# Electrostatic pressure across a gap in series with a depletion layer

In anodic bonding a voltage pulls a silicon wafer and a glass wafer together across the gap that remains between them. Part of the voltage falls across the gap. The rest falls across a layer of the glass that its mobile cations have left. The gap field, and with it the pressure, follows from how the voltage divides between the two. The derivation below gives the pressure for any gap width, its limit for a closing gap, and the gap at which a chosen fraction of that limit is reached.

## Premises and conventions

The $x$ axis points from the silicon into the glass. The silicon surface lies at $x=-g$, the glass surface at $x=0$, and the back electrode of the glass at $x=d$. The elementary charge is $e>0$, and the permittivity of the glass is $\varepsilon=\varepsilon_r\varepsilon_0$. Fields count as positive along $+x$, and the pressure $P$ counts as positive when it pulls the wafers together.

1. **Geometry.** The surfaces are flat and parallel, and all fields depend on $x$ alone. Both wafers are rigid.
2. **Silicon.** The silicon is a perfect conductor. It is the anode, at potential $V>0$ relative to the back electrode.
3. **Glass.** The glass holds mobile, singly charged cations of density $N$, compensated by an immobile charge of density $-eN$. Its permittivity is uniform, linear and independent of the ion content.
4. **Depletion.** Cations are absent from $0<x<w$, and the glass is neutral in $w<x<d$. The edge at $x=w$ is sharp.
5. **Electrodes.** No cations enter the glass from the anode side. The back electrode accepts cations without a voltage drop or a stored energy of its own.
6. **Gap.** The gap has permittivity $\varepsilon_0$, contains no charge and carries no current. The glass surface carries no free sheet charge.
7. **Steady state.** The ionic current has decayed to zero.

In the neutral glass the ion density is uniform, so there is no diffusion current, and the ionic current is the conductivity times the field. By premise 7 this current is zero. The field in the neutral glass is therefore zero as well, and the whole voltage falls across the gap and the depletion layer.

## Step 1: the field in the glass and in the gap

In the depletion layer the charge density is $-eN$. Gauss's law reads

$$
\frac{dE_{\rm glass}}{dx}=-\frac{eN}{\varepsilon},\qquad E_{\rm glass}(w)=0 .
$$

The boundary condition holds because the field vanishes in the neutral glass and there is no sheet charge at the depletion edge. Integration from $x$ to $w$ gives

$$
E_{\rm glass}(x)=\frac{eN}{\varepsilon}\,(w-x),\qquad 0\le x\le w .
$$

The gap contains no charge, so its field $E$ is uniform. At the glass surface there is no free sheet charge, so the displacement is continuous:

$$
\varepsilon_0E=\varepsilon E_{\rm glass}(0)=eNw .
$$

The depletion width is thus tied to the gap field:

$$
w=\frac{\varepsilon_0E}{eN}. \tag{1}
$$

The silicon surface carries the charge per area $\sigma=\varepsilon_0E$. By equation (1) this equals $eNw$, so it balances the charge $-eNw$ of the depletion layer.

## Step 2: how the voltage divides

The applied voltage is the integral of the field from the silicon to the back electrode:

$$
V=\int_{-g}^{0}E\,dx+\int_0^w\frac{eN}{\varepsilon}(w-x)\,dx
=Eg+\frac{eNw^2}{2\varepsilon}.
$$

The second term is the voltage $V_d$ across the depletion layer. Equation (1) turns it into

$$
V_d=\frac{eN}{2\varepsilon}\left(\frac{\varepsilon_0E}{eN}\right)^2
=\frac{\varepsilon_0E^2}{2\varepsilon_r eN}. \tag{2}
$$

The voltage equation then contains $E$ as its one unknown:

$$
\frac{\varepsilon_0}{2\varepsilon_r eN}\,E^2+gE-V=0. \tag{3}
$$

## Step 3: the gap field

Equation (3) is a quadratic with a positive leading coefficient and a negative constant term. Its roots have opposite signs. Since $w\ge0$, equation (1) requires $E\ge0$, which selects the positive root:

$$
E=\frac{\varepsilon_r eN}{\varepsilon_0}
\left[\sqrt{g^2+\frac{2\varepsilon_0V}{\varepsilon_r eN}}-g\right]. \tag{4}
$$

With $\varepsilon=\varepsilon_r\varepsilon_0$ the same result reads

$$
E=\frac{\varepsilon eN}{\varepsilon_0^2}
\left[\sqrt{g^2+\frac{2\varepsilon_0^2V}{\varepsilon eN}}-g\right].
$$

The second term under the root is the square of a length,

$$
\ell=\sqrt{\frac{2\varepsilon_0V}{\varepsilon_r eN}}. \tag{5}
$$

By this definition $\varepsilon_r eN/\varepsilon_0=\frac{2V}{\ell^2}$. Multiplying and dividing equation (4) by $\sqrt{g^2+\ell^2}+g$ gives a form without a difference:

$$
E=\frac{2V}{\ell^2}\left(\sqrt{g^2+\ell^2}-g\right)
=\frac{2V}{g+\sqrt{g^2+\ell^2}}. \tag{6}
$$

At fixed voltage the denominator grows with $g$, so the field rises steadily as the gap closes. At $g=0$ it reaches the finite limit $\frac{2V}{\ell}$.

By equation (1) the depletion layer also widens as the gap closes. Its limiting width is

$$
w_0=\frac{\varepsilon_0}{eN}\,\frac{2V}{\ell}=\varepsilon_r\ell ,
$$

where the last step uses $2\varepsilon_0V/(eN)=\varepsilon_r\ell^2$. The condition $\varepsilon_r\ell<d$ therefore ensures that neutral glass remains at every gap width, as premise 4 requires.

## Step 4: the pressure from the stored energy

The pressure follows from the work needed to pull the wafers apart. Disconnect the source, so that the charge $\sigma$ per area on the silicon is fixed. By equation (1) the width $w=\sigma/(eN)$ is then fixed too, and the cations stay where they are when the gap changes.

The field energy per area has a gap part and a glass part:

$$
U=\frac{\varepsilon_0E^2}{2}\,g+\int_0^w\frac{\varepsilon}{2}
\left[\frac{eN(w-x)}{\varepsilon}\right]^2dx
=\frac{\sigma^2g}{2\varepsilon_0}+\frac{e^2N^2w^3}{6\varepsilon}.
$$

Inserting $w=\sigma/(eN)$ gives

$$
U(\sigma,g)=\frac{\sigma^2g}{2\varepsilon_0}+\frac{\sigma^3}{6\varepsilon eN}. \tag{7}
$$

An external pull that balances the attraction does the work $P\,dg$ per area when the gap widens by $dg$. No other work is done at fixed charge, so

$$
P=\left(\frac{\partial U}{\partial g}\right)_\sigma
=\frac{\sigma^2}{2\varepsilon_0}=\frac{\varepsilon_0E^2}{2}. \tag{8}
$$

The force depends on the charges present and their positions. It is the same whether or not a source is connected, so equation (8) also holds during bonding at constant voltage.

### Check at constant voltage

With the source connected, a slow change of the gap changes $\sigma$ as well, and the source supplies the work $V\,d\sigma$. In the slow limit the ionic motion dissipates no energy, and the balance is

$$
dU=P\,dg+V\,d\sigma .
$$

This requires $V=\partial U/\partial\sigma$ at fixed $g$. Equation (7) gives

$$
\frac{\partial U}{\partial\sigma}=\frac{\sigma g}{\varepsilon_0}+\frac{\sigma^2}{2\varepsilon eN},
$$

which is the applied voltage written with $\sigma=\varepsilon_0E$. The energy balance can be rearranged as

$$
d(U-\sigma V)=P\,dg-\sigma\,dV .
$$

The pressure at constant voltage is therefore the derivative of $\Phi=U-\sigma V$ with respect to $g$. Write $a=\varepsilon_0/(2\varepsilon_r eN)$, so that $V=gE+aE^2$. Then

$$
U=\varepsilon_0\left(\frac{gE^2}{2}+\frac{aE^3}{3}\right),\qquad
\Phi=-\varepsilon_0\left(\frac{gE^2}{2}+\frac{2aE^3}{3}\right).
$$

Differentiating $V=gE+aE^2$ at constant $V$ gives $(g+2aE)\,\partial E/\partial g=-E$. Hence

$$
\left(\frac{\partial\Phi}{\partial g}\right)_V
=-\varepsilon_0\left[\frac{E^2}{2}+E\,(g+2aE)\frac{\partial E}{\partial g}\right]
=-\varepsilon_0\left[\frac{E^2}{2}-E^2\right]=\frac{\varepsilon_0E^2}{2}.
$$

Both routes give the same pressure, with the same sign.

## Step 5: the pressure as a function of gap and voltage

Inserting equation (4) into equation (8) gives the result:

$$
\boxed{P=\frac{\varepsilon_r^2e^2N^2}{2\varepsilon_0}
\left[\sqrt{g^2+\frac{2\varepsilon_0V}{\varepsilon_r eN}}-g\right]^2}. \tag{9}
$$

A scaled form shows its structure. Let $\gamma=g/\ell$. Equation (6) gives $E=\frac{2V}{\ell}\left(\sqrt{1+\gamma^2}-\gamma\right)$, and the prefactor of the pressure becomes

$$
\frac{\varepsilon_0}{2}\,\frac{4V^2}{\ell^2}
=2\varepsilon_0V^2\,\frac{\varepsilon_r eN}{2\varepsilon_0V}
=\varepsilon_r eNV .
$$

Therefore

$$
P=P_0\left(\sqrt{1+\gamma^2}-\gamma\right)^2,\qquad P_0=\varepsilon_r eNV. \tag{10}
$$

### The closing gap

As $g\to0$ at fixed voltage, $\gamma\to0$ and

$$
P\to P_0=\varepsilon_r eNV .
$$

The pressure saturates at a finite value that is linear in $V$. The reason lies in equation (2). Multiplied by $\varepsilon_r eN$, it reads

$$
P=\varepsilon_r eN\,V_d \tag{11}
$$

for every gap width. The pressure is proportional to the voltage across the depletion layer. As the gap closes, $V_d$ rises to the full voltage $V$ and can rise no further.

The derivative of $\sqrt{1+\gamma^2}-\gamma$ at $\gamma=0$ is $-1$. To first order in the gap, the approach to saturation is thus

$$
P\simeq P_0\left(1-\frac{2g}{\ell}\right).
$$

### The wide gap

For $g\gg\ell$ the denominator of equation (6) tends to twice the gap width, so $E\to V/g$ and

$$
P\to\frac{\varepsilon_0V^2}{2g^2}.
$$

This is the pressure between two conducting plates at the voltage $V$. At any finite gap the denominator of equation (6) exceeds twice the gap width, so the depletion layer lowers the pressure below the plate value.

### The voltage exponent

Let $s=\sqrt{1+\gamma^2}-\gamma$, so that $P=P_0s^2$. Differentiation gives

$$
\frac{ds}{d\gamma}=\frac{\gamma}{\sqrt{1+\gamma^2}}-1=-\frac{s}{\sqrt{1+\gamma^2}} .
$$

At fixed gap $P_0\propto V$ and $\gamma\propto V^{-1/2}$. The chain rule then yields

$$
\frac{d\ln P}{d\ln V}
=1+2\left(-\frac12\right)\frac{d\ln s}{d\ln\gamma}
=1+\frac{g}{\sqrt{g^2+\ell^2}}. \tag{12}
$$

The exponent lies between one, the value for a closing gap, and two, the value for a wide gap.

### The gap for a chosen fraction of the limit

Let $f=P/P_0$ with $0<f\le1$. Then $\sqrt f=\sqrt{1+\gamma^2}-\gamma$, and its reciprocal is $\sqrt{1+\gamma^2}+\gamma$. Subtracting the first from the second gives $2\gamma=1/\sqrt f-\sqrt f$, or

$$
g_f=\ell\,\frac{1-f}{2\sqrt f}. \tag{13}
$$

Half of the limiting pressure is reached at $g_{1/2}=\ell/(2\sqrt2)$.

## Numerical illustration

Consider a model glass with a mobile ion density of 10²⁴ m$^{-3}$, facing silicon across a gap of 200 nm. The applied voltage is 500 V and the glass is 0.5 mm thick. Its relative permittivity is assumed to be 6. The gap is taken to remain free of charge and current at the field found below, as premise 6 states.

First, equation (5) gives the length $\ell=$ 96.0 nm, so that $\gamma=g/\ell=$ 2.08. The limiting depletion width $\varepsilon_r\ell$ is 576 nm, less than the glass thickness, so neutral glass remains at every gap width.

Equations (4), (1) and (2) then give the field, the depletion width and the division of the voltage. Equation (9) gives the pressure.

| Quantity | Value |
|---|---|
| Gap field $E$ | 2.37 V/nm |
| Depletion width $w$ | 131 nm |
| Voltage across the gap, $Eg$ | 474 V |
| Voltage across the depletion layer, $V_d$ | 25.9 V |
| Pressure $P$ | 24.9 MPa |
| Conducting-plate value $\frac{\varepsilon_0V^2}{2g^2}$ | 27.7 MPa |
| Closing-gap limit $P_0=\varepsilon_r eNV$ | 481 MPa |

The ratio $P/P_0$ is 0.0518, which equals $V_d/V$, as equation (11) requires. The voltage exponent from equation (12) is 1.90, closer to the wide-gap value than to the closing-gap value. By equation (13), the gap must shrink to 33.9 nm before the pressure reaches half of its limit. These values belong to the model glass with its assumed permittivity.

The full pressure of equation (9) is compared with the conducting-plate value and the closing-gap limit as the gap width varies, with the voltage held at 500 V, the ion density at 10²⁴ m$^{-3}$ and the relative permittivity at 6. At wide gaps the full result approaches the conducting-plate curve. As the gap closes it levels off towards $P_0$, while the conducting-plate value keeps rising far above that limit.

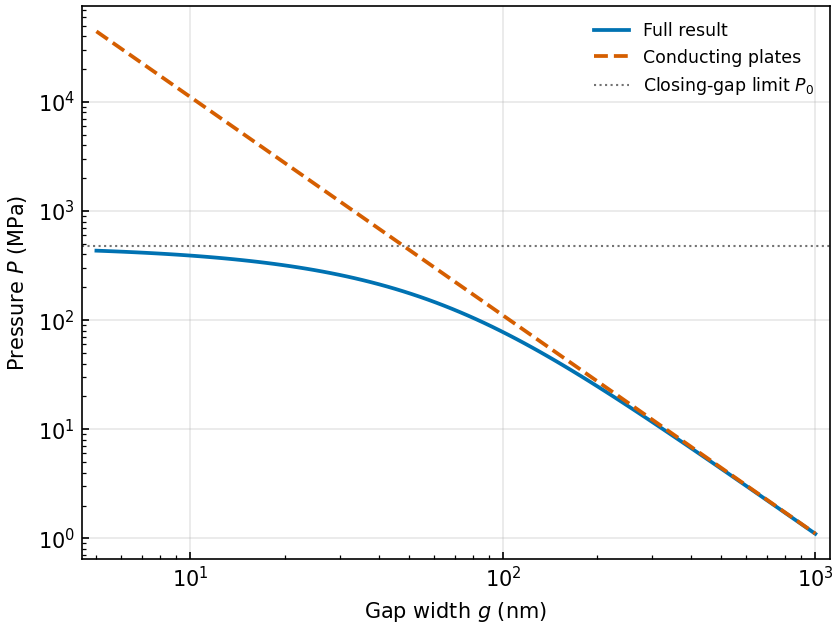

